# A charge that light first stops, then speeds up

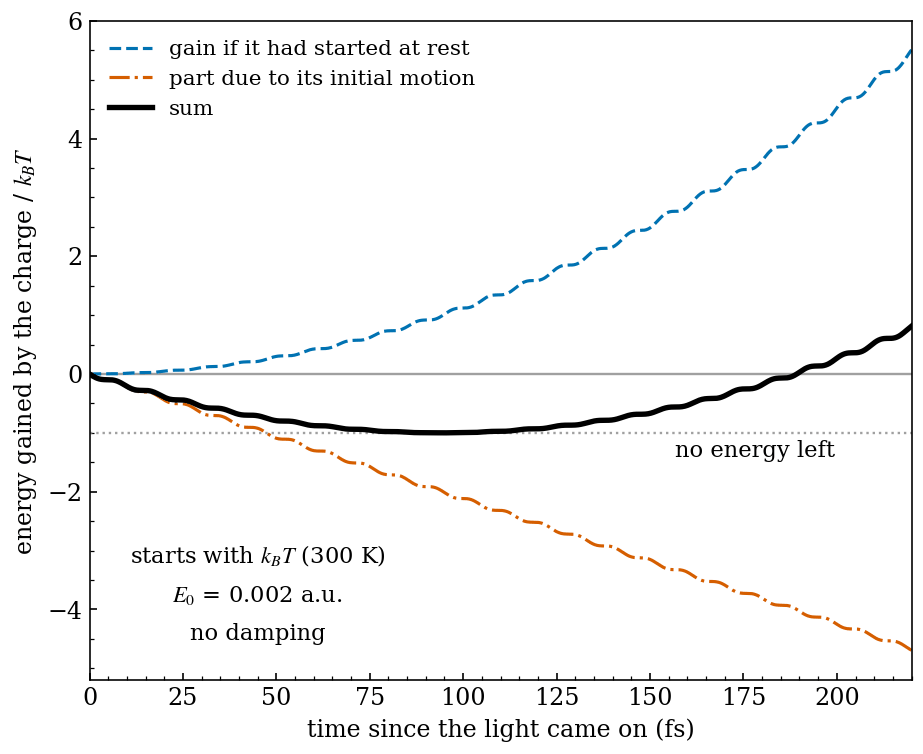

A charge on an ideal spring starts with energy $k_BT$. Light at the spring's own frequency comes on just as the charge moves against the light's force. This is a classical model without damping.

## Losing and regaining energy

**1. When does the charge come to rest?**

Follow the black curve down to the dotted line. There the charge has handed its whole starting energy to the light. Read off this time and call it $t_s$.

**2. When will it have its starting energy back?**

At $t_s$ the charge is practically at rest, and the light drives it as it would any resting charge. The blue curve shows what such a charge gains in a time $t_s$: about $1\,k_BT$, exactly what was lost. Recovery should therefore take as long as stopping did. Check that the black curve crosses the grey zero line near $2t_s$.

## Changing the start

**3. Suppose it starts with $2k_BT$, still moving against the force. When does it stop?**

On an ideal spring, two motions simply add: the original oscillation and the one the light would build up from rest. They cancel when they are equally large, so the charge stops when the blue curve reaches 2. Blue rises roughly as $t^2$, so this happens at about $\sqrt{2}\,t_s$. Twice the energy buys only some 40% more time.

**4. A twin starts with $k_BT$ but moves *with* the force. Does a warm crowd of such charges absorb more than a cold one?**

For the twin, the orange curve changes sign and the blue one stays. At 200 fs it has gained nearly $9\,k_BT$, while our charge has barely made a profit. Average the two and orange cancels, leaving blue: the gain from rest. In a warm crowd every starting phase is equally likely, so the same cancellation occurs. Heating spreads the individual gains further apart, yet the average energy absorbed stays the same.